# Electron levels in a spherical dot with a finite barrier and two masses

## The problem and its conventions

An electron moves in a semiconductor sphere of radius $R$, embedded in a second semiconductor that extends to infinity. The model has one isotropic, parabolic conduction band with a sharp interface. The effective mass is $m_{in}$ for $r<R$ and $m_{out}$ for $r>R$. The potential $U(r)$ is $0$ inside and $V>0$ outside, so energies are counted from the band edge of the dot. The envelope function $\psi$ obeys the BenDaniel–Duke equation

$$-\frac{\hbar^2}{2}\nabla\cdot\left(\frac{1}{m(r)}\nabla\psi\right)+U(r)\psi=E\psi .$$

A bound state is a normalisable solution with $E<V$. Its energy is also positive: the mean energy is a sum of non-negative terms, and it could vanish only for a $\psi$ that is constant everywhere and zero outside, which is no state. Hence $0<E<V$, and these quantities are real and positive:

$$k=\frac{\sqrt{2m_{in}E}}{\hbar},\quad \kappa=\frac{\sqrt{2m_{out}(V-E)}}{\hbar},\quad k_0=\frac{\sqrt{2m_{in}V}}{\hbar},\quad \beta=\frac{m_{in}}{m_{out}} .$$

**The result.** The s levels are the solutions of

$$kR\cot kR=1-\beta\,(1+\kappa R). \tag{1}$$

A bound state exists if and only if $R>R_c$, where $k_0R_c$ is the root between $0$ and $\pi$ of

$$k_0R_c\cot k_0R_c=1-\beta. \tag{2}$$

Two derivations follow. The first solves the differential equation on each side and joins the pieces. The second makes an energy functional stationary and never joins slopes. Cover the text below each **Predict** line until you have an answer.

## First derivation: solve and match

**Step 1. Solve on each side.** An s state depends on $r$ alone. Write $\psi=u/r$. Where the mass is constant, $\nabla^2\psi=u''/r$, so

$$u''=-k^2u\quad(r<R),\qquad u''=\kappa^2u\quad(r>R).$$

**Predict:** each equation has two independent solutions. Which one survives on each side?

Inside, $\psi$ must be regular at the origin, so $u(0)=0$ and $u=A\sin kr$. Outside, $\psi$ must be normalisable, so $u=Be^{-\kappa r}$.

**Step 2. Find the interface conditions.** The envelope is continuous at $R$. For the second condition, write the radial equation as

$$\frac{\hbar^2}{2}\frac{d}{dr}\left(\frac{r^2}{m(r)}\frac{d\psi}{dr}\right)=r^2(U-E)\psi$$

and integrate it from $R-\delta$ to $R+\delta$.

**Predict:** what happens to the right side as $\delta\to0$, and what does that make continuous?

The integrand on the right is bounded, so its integral vanishes with $\delta$. Therefore $\psi'/m$ is continuous, and $\psi'$ itself jumps when the masses differ.

**Step 3. Match.** Suppose first that $\psi(R)=0$. Then $B=0$, so the outer slope is zero, while the inner slope is not, because $\sin kR$ and $\cos kR$ cannot vanish together. This contradicts Step 2, so $\psi(R)\neq0$ and we may divide by it. The logarithmic slopes are

$$\left.\frac{R\psi'}{\psi}\right|_{in}=kR\cot kR-1,\qquad \left.\frac{R\psi'}{\psi}\right|_{out}=-(1+\kappa R).$$

**Predict:** the terms $-1$ come from the factor $1/r$ in $\psi=u/r$. Do they cancel in the matching?

Dividing each slope by its own mass gives

$$\frac{kR\cot kR-1}{m_{in}}=-\frac{1+\kappa R}{m_{out}} .$$

The two terms cancel for equal masses and leave a remainder otherwise. Multiplying by $m_{in}$ gives equation (1). Conversely, each root of (1) lets us choose $B/A$ so that both conditions hold, so each root is a level.

**Step 4. Count the roots.** Put $x=kR$ and $x_0=k_0R$. A level needs $0<x<x_0$. The left side of (1) has the derivative

$$\frac{d}{dx}(x\cot x)=\frac{\tfrac12\sin 2x-x}{\sin^2x}<0,$$

because $\sin 2x<2x$ for $x>0$. The left side thus falls along each branch of the cotangent. The right side rises with $E$, since $\kappa$ shrinks. So each branch holds at most one root.

**Predict:** on the first branch, $0<x<\pi$, which side of (1) is larger at small $E$? What must then be true at $E=V$ for the curves to have crossed?

As $E\to0$ the left side tends to $1$ and the right side to a value below $1$. The left side starts higher. If $x_0<\pi$, the curves cross before $E=V$ precisely when the left side ends lower:

$$x_0\cot x_0<1-\beta .$$

On $(0,\pi)$ the function $x\cot x$ falls from $1$ to $-\infty$, so it takes the value $1-\beta$ once, at a point $x_c$. The inequality says $x_0>x_c$. If $x_0\ge\pi$, the left side drops to $-\infty$ within the allowed range, so a root exists, and $x_0>x_c$ holds here too.

On a later branch, $(n-1)\pi<x<n\pi$ with $n\ge2$, a root needs $x_0>(n-1)\pi$, which already exceeds $x_c$. An s level therefore exists if and only if $k_0R>x_c$, which is $R>R_c$ with $R_c$ from (2).

At $R=R_c$ the outer solution with $\kappa=0$ is $\psi\propto1/r$. Then $\int r^2\psi^2\,dr$ diverges, and the threshold solution is not a bound state.

## Second derivation: a stationary energy

**Step 1. Write the functional.** For real s functions define

$$F[\psi]=\int_0^\infty\left[\frac{\hbar^2}{2m(r)}\psi'^2+(U-E)\psi^2\right]r^2dr .$$

A bound state of energy $E$ is a nonzero, normalisable $\psi$ of finite kinetic energy at which $F$ is stationary. Such a $\psi$ is continuous at $R$. Call its value there $s$. The plan is to eliminate the outside first, then expand the inside.

**Step 2. Eliminate the outside.** With $w=\kappa+1/r$, expand the square and integrate its cross term by parts:

$$\int_R^\infty(\psi'^2+\kappa^2\psi^2)\,r^2dr=\int_R^\infty(\psi'+w\psi)^2r^2dr+R(1+\kappa R)\,s^2 .$$

The boundary term at infinity vanishes because $r\psi\to0$ there.

**Predict:** with $s$ held fixed, which outer function makes this stationary, and what energy remains?

The expression is strictly convex in $\psi$ at fixed $s$, so its one stationary point is its minimum. The minimum has $\psi'=-w\psi$, which makes the square vanish. The whole outside is replaced by a surface energy

$$g\,s^2,\qquad g=\frac{\hbar^2R(1+\kappa R)}{2m_{out}} .$$

**Step 3. Expand the inside.** Use the s modes $\varphi_n$ of the sphere that have zero slope at $R$, normalised by $\int_0^R\varphi_n^2r^2dr=1$. One is constant, with $q_0=0$. The others are $\varphi_n\propto\sin(q_nr)/r$, where $a_n=q_nR$ are the positive roots of $\tan a=a$. They form a complete set, orthogonal both in the norm and in the kinetic energy.

For the constant mode, $\varphi_0(R)^2=3/R^3$. For the others, $\tan a_n=a_n$ gives

$$\int_0^R\sin^2(q_nr)\,dr=\frac R2\left(1-\frac{\sin a_n\cos a_n}{a_n}\right)=\frac R2\sin^2a_n ,$$

so $\varphi_n(R)^2=2/R^3$ for every $n\ge1$.

**Step 4. Make the sum stationary.** Let $\psi=\sum_nc_n\varphi_n$ inside and $\varepsilon_n=\hbar^2q_n^2/2m_{in}$. Then

$$F=\sum_n(\varepsilon_n-E)c_n^2+g\,s^2,\qquad s=\sum_nc_n\varphi_n(R).$$

**Predict:** differentiate with respect to one $c_n$. What couples the modes to each other?

The condition is

$$(\varepsilon_n-E)\,c_n+g\,s\,\varphi_n(R)=0 .$$

The modes are coupled through the surface value $s$. If $s=0$, every $c_n$ with $\varepsilon_n\neq E$ vanishes; a remaining one would give $s=c_n\varphi_n(R)\neq0$, a contradiction. So $s\neq0$. Then $E$ cannot equal any $\varepsilon_n$, since the first term would vanish and the second would not. Solve for $c_n$, multiply by $\varphi_n(R)$, sum, and divide by $s$:

$$1=-g\sum_n\frac{\varphi_n(R)^2}{\varepsilon_n-E} .$$

Inserting the surface values, with $x=kR$, turns this into

$$\beta(1+\kappa R)\,h(x)=1,\qquad h(x)=\frac{3}{x^2}-\sum_{n\ge1}\frac{2}{a_n^2-x^2}. \tag{3}$$

A root of (3) in turn defines coefficients $c_n$ that fall as $1/q_n^2$. Their kinetic energy converges, so each root is a level.

**Step 5. Sum the series.** Expand the function $f=\sin(kr)/r$ in the same modes. Green's identity in the sphere gives

$$(q_n^2-k^2)\int_0^R\varphi_nf\,r^2dr=R^2\varphi_n(R)f'(R).$$

**Predict:** every mode has zero slope at $R$, but $f$ in general does not. Can the expansion still give the value $f(R)$?

It can. The coefficients fall as $1/q_n^2$ and the modes are uniformly bounded for $R/2\le r\le R$, so the series converges uniformly there and gives the value at the surface. Differentiating it term by term at $R$ is what fails. Hence

$$f(R)=R^2f'(R)\sum_n\frac{\varphi_n(R)^2}{q_n^2-k^2}=-R\,f'(R)\,h(x).$$

Since $Rf'(R)=(x\cot x-1)f(R)$ when $\sin x\neq0$,

$$h(x)=\frac{1}{1-x\cot x} .$$

If $\sin x=0$, then $f(R)=0$ and $h=0$, so (3) has no root there. Equation (3) becomes $1-x\cot x=\beta(1+\kappa R)$, which is equation (1).

**Step 6. Read the threshold from the series.** For $0<x<a_1$, each term of $h$ falls as $x$ grows, and $h$ runs from $+\infty$ to $-\infty$.

**Predict:** what does this say about the number of roots of (3) below $a_1$?

Where $h>0$, the product $(1+\kappa R)h$ falls too, since $\kappa$ shrinks as $x$ grows. Where $h\le0$ there is no root. So at most one root lies below $a_1$. The left side of (3) starts at $+\infty$, and at $x=x_0$, where $\kappa=0$, it equals $\beta h(x_0)$. For $x_0<a_1$ a root exists if and only if $\beta h(x_0)<1$. For $x_0\ge a_1$ the product has already passed through $1$. Both cases say $x_0>x_c$, where

$$\beta h(x_c)=1\quad\Longleftrightarrow\quad x_c\cot x_c=1-\beta .$$

The root $x_c$ lies below $\pi$, because $h$ is positive at $x_c$ and reaches zero at $\pi$. This is equation (2).

## From s states to all states

**Predict:** could a state with angular momentum $l\ge1$ be bound in a dot too small to bind an s state?

For a radial function $\psi$, the mean energy with $l\ge1$ exceeds that with $l=0$ by a positive term with integrand $\hbar^2l(l+1)\psi^2/2m(r)$. If $R\le R_c$, no s level lies below $V$, and by the min–max theorem every s function has a mean energy of at least $V$. A function with $l\ge1$ then has a mean energy above $V$ and cannot be a bound state. Condition (2) therefore decides whether the dot binds at all.

## What each route assumes

Both routes take the model as stated: a single isotropic parabolic band, masses independent of energy, a sharp spherical interface, constant potentials on each side and an unbounded barrier.

| | Solve and match | Stationary energy |
|---|---|---|
| Starting point | the differential equation, valid across the interface | the energy functional |
| At the origin | $\psi$ is regular | kinetic energy is finite |
| At the interface | $\psi$ continuous; continuity of $\psi'/m$ follows by integration | $\psi$ continuous; no slope condition |
| At infinity | the growing solution is rejected | $\psi$ normalisable, energy finite |
| Mathematical input | monotonic $x\cot x$ | completeness of the zero-slope modes |

The place of the masses differs as well. In the first route they divide the slopes. In the second, $m_{out}$ sets the surface energy $g$ and $m_{in}$ sets the mode energies.

## What the mass ratio does

For equal masses, (2) requires $\cot k_0R_c=0$, so $k_0R_c=\pi/2$.

**Predict:** keep $m_{in}$ and $V$ fixed and make the outer mass heavier. Does the critical radius grow or shrink?

A larger $m_{out}$ raises $1-\beta$. Since $x\cot x$ falls with $x$, the root moves to smaller $x$, and $R_c$ shrinks. The second route shows why: the surface energy $g$ at threshold is proportional to $1/m_{out}$. Solving (2) gives

| $m_{in}/m_{out}$ | $k_0R_c$ |
|---|---|
| 1/4 | 0.845 |
| 1/2 | 1.17 |
| 1 | 1.57 |
| 2 | 2.03 |
| 4 | 2.46 |

## A worked dot

Take a model dot with assumed masses of 0.05 free-electron masses inside and 0.1 outside, and an assumed barrier of 0.3 eV. Then $\beta=$ 0.500 and $k_0=$ 0.627 nm⁻¹. Equation (2) gives $k_0R_c=$ 1.17, so the critical radius is 1.86 nm.

**Predict:** for a radius of 4 nm, how many s levels are there?

Here $k_0R=$ 2.51, which lies between $x_c$ and $\pi$, so there is one. Solving (1) gives $kR=$ 1.90 and $\kappa R=$ 2.31, with an energy of 173 meV above the band edge of the dot. As a check, the left side of (1) is −0.657 and the right side is −0.657.

**Predict:** shrink the dot to 2.2 nm. Is the electron still bound? Would it be if the outer mass were set equal to the inner one?

With the two masses as assumed, the radius exceeds $R_c$, and (1) gives a level 12.4 meV below the barrier edge. With equal masses the critical radius would be $\pi/2k_0=$ 2.50 nm, larger than the dot, and no bound state would exist. In this model, the mass mismatch decides whether the dot holds an electron.

The lowest energy of an s electron, counted from the band edge of the dot, is plotted against the radius for the two outer masses, with the inner mass held at 0.05 free-electron masses and the barrier at 0.3 eV. Without a bound state this energy is the barrier edge $V$, so each curve is flat up to its critical radius and falls smoothly beyond it. At the radius of the shrunken dot, only the curve for the heavier outer mass has left the barrier edge.

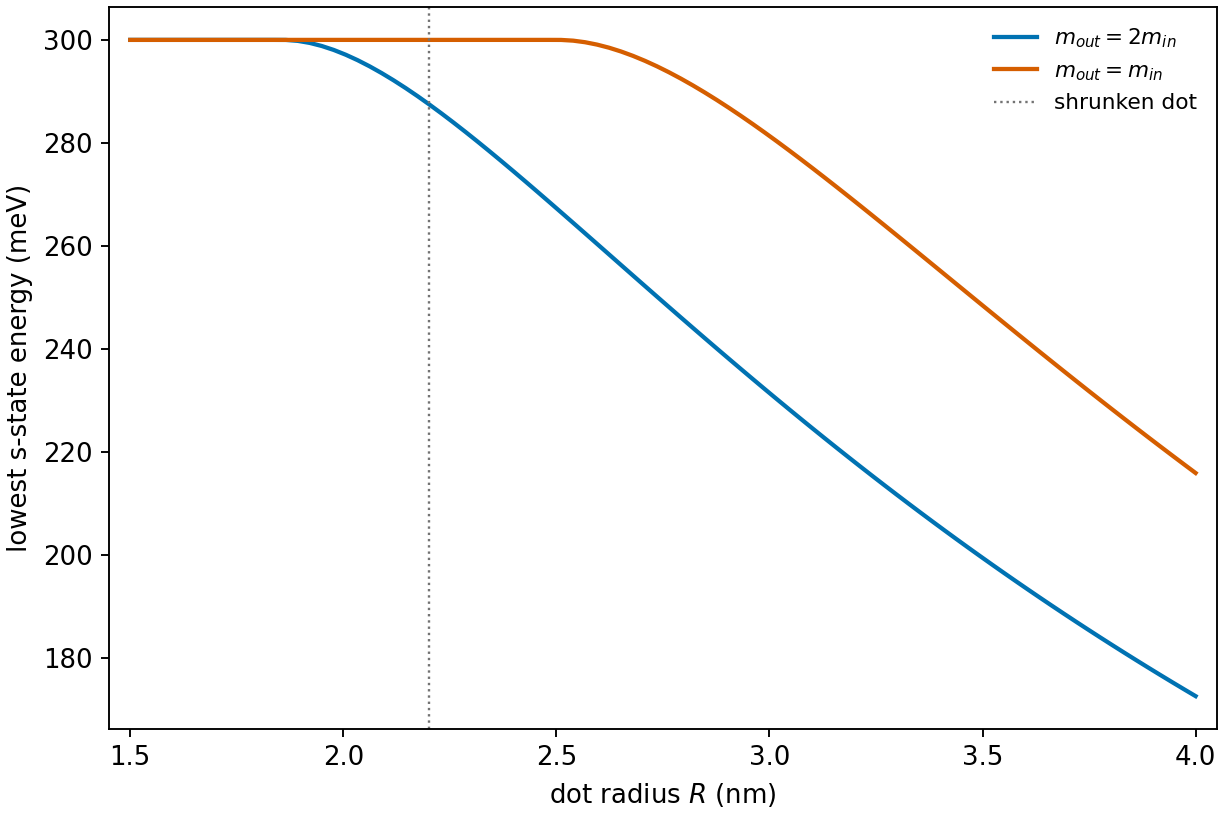

## A last problem

Keep $m_{out}$ and $V$ fixed and let $m_{in}\to0$. Does $R_c$ tend to zero, to infinity or to a finite length?

**Solution.** Now $\beta\to0$, so $x_c\to0$, and the first term of the series for $h$ dominates: $h\approx3/x_c^2$. The condition $\beta h=1$ gives $x_c^2\approx3\beta$. Dividing by $k_0^2$ removes the inner mass:

$$R_c\to\hbar\sqrt{\frac{3}{2m_{out}V}} .$$

The limit is finite. For the assumed outer mass and barrier it is 1.95 nm.